Three electrons in an atomic $d$ shell form terms, labelled by total spin $S$ and orbital momentum $L$. To first order, spin-orbit coupling acts in each term as $A\,\mathbf L\cdot\mathbf S$, where $A$ is measured against the one-electron strength $\zeta$. Two terms are both called $^2D$, and electron repulsion, through the ratio $F^4/F^2$, decides how their states mix. Leila and Tomasi want the splitting of the upper one at a ratio of 0.5.

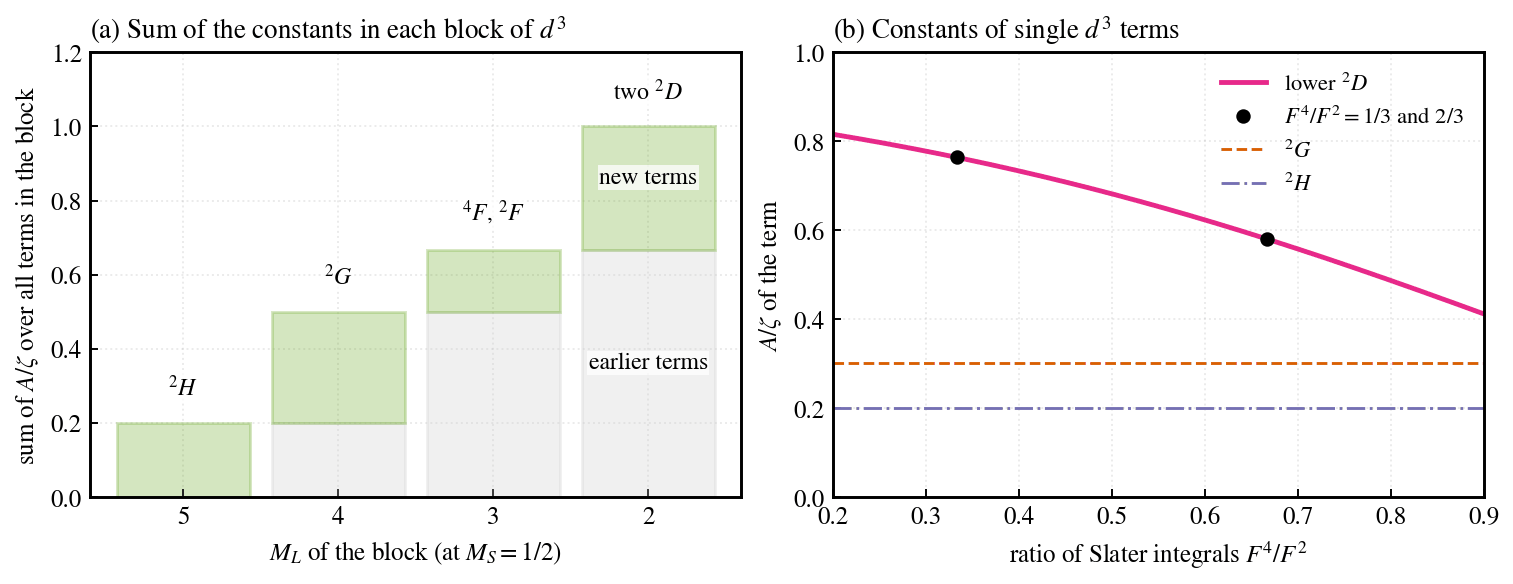

**Tomasi:** We'll need another calculation. Panel (b) has only the lower $^2D$.

**Leila:** I say the figure contains the upper one too.

**Tomasi:** Where? Panel (a) doesn't even have a ratio axis.

**Leila:** It doesn't need one. Look at the green part of the last column, labelled "two $^2D$". Its height is the sum of their two constants. Repulsion can remix the two states, but remixing leaves the sum of their diagonal spin-orbit energies unchanged. That green height holds for every ratio in panel (b).

**Tomasi:** So whatever the magenta curve loses, the upper term gains. I take the green height, from its lower edge to its upper edge, and subtract the magenta value at 0.5. That gives about $-0.35$. Negative?

**Leila:** Yes. The lower term alone exceeds the sum for the pair, so the upper one has to be negative. Its level order is inverted: total angular momentum $J=5/2$ lies below $J=3/2$.

**Tomasi:** And the gap between those levels is $\tfrac52|A|$, so roughly $0.9\,\zeta$, to first order. Would the order turn normal at a larger ratio?

**Leila:** Only once the magenta curve drops below the green height. Check the right-hand edge.

**Tomasi:** It's still above. So the upper $^2D$ stays inverted over the whole range drawn, but its splitting shrinks towards the right.

**Leila:** As does that of the lower one. One constant falls towards zero, the other rises towards it, and their sum never moves.